\section*{Capacitance criterion for the onset of moderate inversion}

\subsection*{1. Premises and conventions}

The structure is a metal gate, an insulator and a uniformly doped p-type semiconductor. All charges and capacitances are per unit area. The following premises hold throughout.

\begin{enumerate}
\item The problem is one-dimensional. Depth $x$ runs from the interface into the semiconductor. The potential $\psi(x)$ is zero in the neutral bulk, and $\psi_s=\psi(0)>0$.
\item All acceptors, of density $N_A$, are ionized. Carriers obey classical Boltzmann statistics, with $\phi_t=k_BT/q$ and $\phi_F=\phi_t\ln(N_A/n_i)$.
\item The hole quasi-Fermi level is flat. The electron quasi-Fermi level is flat across the depth of the channel and lies $qV_{CB}$ below that of the holes, with $V_{CB}\ge 0$ the channel-to-bulk voltage.
\item The insulator carries no bias-dependent charge, there are no interface traps, and no potential drops inside the gate.
\item $\psi_s$ and $2\phi_F+V_{CB}$ are so many times $\phi_t$ that $e^{-\psi_s/\phi_t}$ and $(1+\psi_s/\phi_t)\,e^{-(2\phi_F+V_{CB})/\phi_t}$ may be set to zero against 1.
\item Charge-sheet partition: the bulk charge $Q_B$ at a given $\psi_s$ is the semiconductor charge that would be present without electrons. The inversion charge $Q_I$ is the remainder.
\end{enumerate}

Every derivative with respect to $\psi_s$ or to the gate voltage is taken at fixed $V_{CB}$. Three abbreviations are used:
\begin{equation}
U=2\phi_F+V_{CB},\qquad \xi=e^{(\psi_s-U)/\phi_t},\qquad w=\psi_s-\phi_t .
\label{abbr}
\end{equation}

The onset of moderate inversion is defined here by capacitances. It is the point at which the inversion capacitance $C_i=d|Q_I|/d\psi_s$ has grown to equal the depletion capacitance $C_d=d|Q_B|/d\psi_s$.

\subsection*{2. Semiconductor charge}

By premises 2 and 3 the carrier densities are
\begin{equation}
p=N_A e^{-\psi/\phi_t},\qquad n=\frac{n_i^2}{N_A}e^{(\psi-V_{CB})/\phi_t}=N_A e^{(\psi-U)/\phi_t}.
\label{carriers}
\end{equation}
The second form of $n$ uses $n_i^2/N_A=N_Ae^{-2\phi_F/\phi_t}$. The bulk is neutral, so the electron density at $\psi=0$ is subtracted from $n$. Poisson's equation then reads
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN_A}{\epsilon_s}\left[1-e^{-\psi/\phi_t}+e^{-U/\phi_t}\left(e^{\psi/\phi_t}-1\right)\right].
\label{poisson}
\end{equation}
Multiply by $2\,d\psi/dx$ and integrate from the bulk, where $\psi$ and $d\psi/dx$ vanish, to the surface. With $E_s=-d\psi/dx$ at $x=0$,
\begin{equation}
E_s^2=\frac{2qN_A}{\epsilon_s}\left[\psi_s-\phi_t+\phi_te^{-\psi_s/\phi_t}+e^{-U/\phi_t}\left(\phi_te^{\psi_s/\phi_t}-\phi_t-\psi_s\right)\right].
\label{field}
\end{equation}
Premise 5 removes the terms in $e^{-\psi_s/\phi_t}$ and in $e^{-U/\phi_t}(\phi_t+\psi_s)$. The bracket becomes $w+\phi_t\xi$. Gauss's law gives $Q_s=-\epsilon_sE_s$, so
\begin{equation}
|Q_s|=K\sqrt{w+\phi_t\xi},\qquad K=\sqrt{2q\epsilon_sN_A}.
\label{qs}
\end{equation}
Without electrons the term $\phi_t\xi$ is absent. Premise 6 therefore gives
\begin{equation}
|Q_B|=K\sqrt{w},\qquad |Q_I|=K\left(\sqrt{w+\phi_t\xi}-\sqrt{w}\right).
\label{split}
\end{equation}

\subsection*{3. The two capacitances}

Since $dw/d\psi_s=1$ and $d(\phi_t\xi)/d\psi_s=\xi$, differentiation of (\ref{split}) yields
\begin{equation}
C_d=\frac{K}{2\sqrt{w}},\qquad
C_i=\frac{K(1+\xi)}{2\sqrt{w+\phi_t\xi}}-\frac{K}{2\sqrt{w}} .
\label{caps}
\end{equation}

To express $C_i$ through the inversion charge, square $|Q_I|+|Q_B|=K\sqrt{w+\phi_t\xi}$ and subtract $|Q_B|^2=K^2w$:
\begin{equation}
|Q_I|^2+2|Q_I||Q_B|=K^2\phi_t\xi .
\label{square}
\end{equation}
The derivative of the right side is $K^2\xi$, which is the left side divided by $\phi_t$. Hence
\begin{equation}
2\left(|Q_I|+|Q_B|\right)C_i+2|Q_I|C_d=\frac{|Q_I|^2+2|Q_I||Q_B|}{\phi_t}.
\label{dsquare}
\end{equation}
Define $r=|Q_I|/|Q_B|$ and $\varepsilon=\phi_t/w$, and note that $C_d/|Q_B|=1/(2w)$. Solving for $C_i$ gives
\begin{equation}
C_i=g\,\frac{|Q_I|}{\phi_t},\qquad g=\frac{1+r/2-\varepsilon/2}{1+r}.
\label{ci}
\end{equation}
The departure of $g$ from 1 is
\begin{equation}
1-g=\frac{r+\varepsilon}{2(1+r)},\qquad\text{so}\qquad 0<1-g<\frac{r+\varepsilon}{2}.
\label{gbound}
\end{equation}
Thus $C_i\approx|Q_I|/\phi_t$ when the inversion charge is small against the bulk charge and $\phi_t$ is small against $w$.

\subsection*{4. Where the capacitances are equal}

From (\ref{caps}) the ratio of the capacitances is
\begin{equation}
\frac{C_i}{C_d}=\frac{1+\xi}{\sqrt{1+\varepsilon\xi}}-1 .
\label{ratio}
\end{equation}

\textbf{One crossing.} Because $\phi_t\,d\xi/d\psi_s=\xi$ and $\phi_t\,d\varepsilon/d\psi_s=-\varepsilon^2$,
\begin{equation}
\phi_t\frac{d}{d\psi_s}\ln\left(1+\frac{C_i}{C_d}\right)=\frac{\xi}{1+\xi}-\frac{\varepsilon\xi(1-\varepsilon)}{2(1+\varepsilon\xi)} .
\label{mono}
\end{equation}
For $\varepsilon<1$, that is $\psi_s>2\phi_t$, we have $\varepsilon/(1+\varepsilon\xi)<1/(1+\xi)$. The second term is then less than half the first, and the ratio rises with $\psi_s$. At $\psi_s=U$, where $\xi=1$, the ratio is $2/\sqrt{1+\varepsilon}-1$, which is below 1. As $\psi_s$ grows, the ratio increases without bound. There is therefore one crossing $C_i=C_d$, and it lies above $U$.

\textbf{Its position.} Setting (\ref{ratio}) equal to 1 and squaring gives
\begin{equation}
(1+\xi)^2=4(1+\varepsilon\xi)\quad\Longrightarrow\quad \xi^2+(2-4\varepsilon)\xi-3=0 .
\label{quad}
\end{equation}
The positive root is
\begin{equation}
\xi=2\varepsilon-1+2\sqrt{1-\varepsilon+\varepsilon^2}=1+\varepsilon+O(\varepsilon^2),
\label{xi}
\end{equation}
with $\varepsilon$ taken at the crossing. Since $\psi_s-U=\phi_t\ln\xi$,
\begin{equation}
\psi_s=2\phi_F+V_{CB}+\phi_t\,\varepsilon+O(\phi_t\varepsilon^2).
\label{onset}
\end{equation}
To leading order in $\varepsilon$ the capacitance criterion is the condition $\psi_s=2\phi_F+V_{CB}$. By (\ref{carriers}) this is the surface potential at which the electron density at the surface equals $N_A$. By (\ref{ci}) the inversion charge at the crossing is $|Q_I|=\phi_tC_d/g\approx\phi_tC_d$.

\subsection*{5. Response of the surface potential to the gate}

Under premise 4 the gate-to-bulk voltage is the sum of the flat-band voltage, the surface potential and the insulator drop:
\begin{equation}
V_G=V_{FB}+\psi_s+\frac{|Q_B|+|Q_I|}{C_{ox}} .
\label{vg}
\end{equation}
Differentiation and inversion give
\begin{equation}
\frac{d\psi_s}{dV_G}=\frac{C_{ox}}{C_{ox}+C_d+C_i}.
\label{slope}
\end{equation}
This is a capacitive divider: $C_{ox}$ is in series with the parallel pair $C_d$, $C_i$.

In the weak-inversion limit $C_i$ is dropped and the slope is $1/n_s$, with $n_s=1+C_d/C_{ox}$. Let $\rho$ be the slope (\ref{slope}) divided by this weak-inversion value at the same $\psi_s$:
\begin{equation}
\rho=\frac{C_{ox}+C_d}{C_{ox}+C_d+C_i}=\frac{1}{1+C_i/(n_sC_{ox})} .
\label{rho}
\end{equation}

\textbf{At the onset,} $C_i=C_d$ and
\begin{equation}
\rho_{\rm on}=\frac{C_{ox}+C_d}{C_{ox}+2C_d}=\frac{n_s}{2n_s-1}.
\label{rhoon}
\end{equation}
Because $C_{ox}>0$, this factor lies between $1/2$ and 1. The slope has fallen, but by less than half.

\textbf{The slope is halved} when $\rho=1/2$, which by (\ref{rho}) requires $C_i=C_{ox}+C_d=n_sC_{ox}$. With (\ref{ci}),
\begin{equation}
|Q_I|=\frac{n_sC_{ox}\phi_t}{g}\approx n_sC_{ox}\phi_t .
\label{half}
\end{equation}
The approximation needs $r$ and $\varepsilon$ small at this point. Since $g<1$, the charge at halving is larger than $n_sC_{ox}\phi_t$.

At halving $C_i/C_d=n_s/(n_s-1)>1$. The ratio rises with $\psi_s$, so halving comes after the onset. When $\varepsilon(1+\xi)\ll1$, (\ref{ratio}) reduces to $C_i/C_d\approx\xi$, and
\begin{equation}
\psi_s\approx U+\phi_t\ln\frac{n_s}{n_s-1}.
\label{psihalf}
\end{equation}

\textbf{Logarithmic slope of the charge.} From $d\ln|Q_I|/d\psi_s=C_i/|Q_I|=g/\phi_t$, the gate voltage per decade of inversion charge is
\begin{equation}
S=\ln 10\,\frac{dV_G}{d\ln|Q_I|}=\ln 10\;\frac{n_s\phi_t}{g\,\rho}.
\label{swing}
\end{equation}
The loss of slope $\rho$ thus appears directly as an increase of $S$.

\subsection*{6. Numerical illustration}

Take silicon with $N_A=2 \times 10^{18}$ cm$^{-3}$ at 300 K, an equivalent oxide thickness of 1.2 nm and $V_{CB}=0$. The compiled static dielectric constant of silicon is 11.7 (Ioffe Institute). Two parameters are assumed: the intrinsic density $n_i=10^{10}$ cm$^{-3}$, and the relative permittivity 3.9 of the reference oxide that converts the equivalent thickness into $C_{ox}$. The results below are those of this model.

\textbf{Fixed quantities.} The thermal voltage is $\phi_t=25.9$ mV and $2\phi_F=0.9883$ V. The insulator capacitance is $C_{ox}=2.88$ $\mu$F/cm$^2$.

\textbf{Onset.} Solving $C_i=C_d$ with (\ref{ratio}) places the crossing 0.70 mV above $2\phi_F$. The leading correction $\phi_t\varepsilon$ in (\ref{onset}) gives 0.69 mV. At the crossing
\begin{equation}
C_i=C_d=0.415\ \mu\mathrm{F/cm^2},\qquad n_s=1.14,\qquad |Q_I|=11.0\ \mathrm{nC/cm^2}.
\end{equation}
The estimate $\phi_tC_d$ for the charge is 10.7 nC/cm$^2$. The surface-potential slope is
\begin{equation}
\frac{d\psi_s}{dV_G}=\frac{C_{ox}}{C_{ox}+2C_d}=0.776,\qquad \rho_{\rm on}=0.888.
\end{equation}
Equation (\ref{swing}) gives $S=78.3$ mV per decade of inversion charge at this point.

\textbf{Halving.} Solving $C_i=C_{ox}+C_d$ with (\ref{caps}) gives a surface potential 57.2 mV above $2\phi_F$. The estimate (\ref{psihalf}) gives 54.2 mV. There $n_s=1.14$ and
\begin{equation}
|Q_I|=90.3\ \mathrm{nC/cm^2},\qquad n_sC_{ox}\phi_t=84.8\ \mathrm{nC/cm^2}.
\end{equation}
Their ratio is $1/g=1.06$, so the simple charge criterion holds here to better than a tenth. The charge ratio is $r=0.110$ and $\varepsilon=0.0254$, which by (\ref{gbound}) bounds $1-g$ by 0.0676.

The steeply rising $C_i$ crosses the nearly constant $C_d$ at the onset and reaches $C_{ox}+C_d$ only later, where the slope is halved. The capacitances are plotted on a logarithmic scale against $\psi_s-2\phi_F$, with $N_A=2 \times 10^{18}$ cm$^{-3}$, a temperature of 300 K, an equivalent oxide thickness of 1.2 nm and $V_{CB}=0$ held fixed.

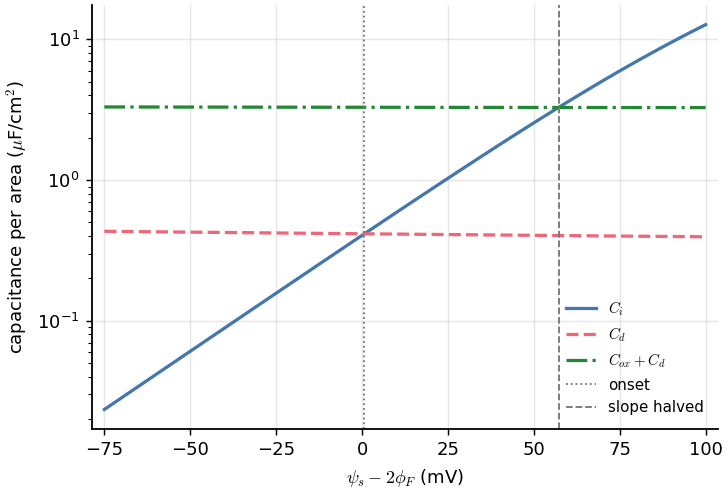

\textbf{Separation.} By (\ref{vg}) the gate voltage rises by 92.1 mV from the onset to the point of halved slope, while the inversion charge grows by a factor of 8.25.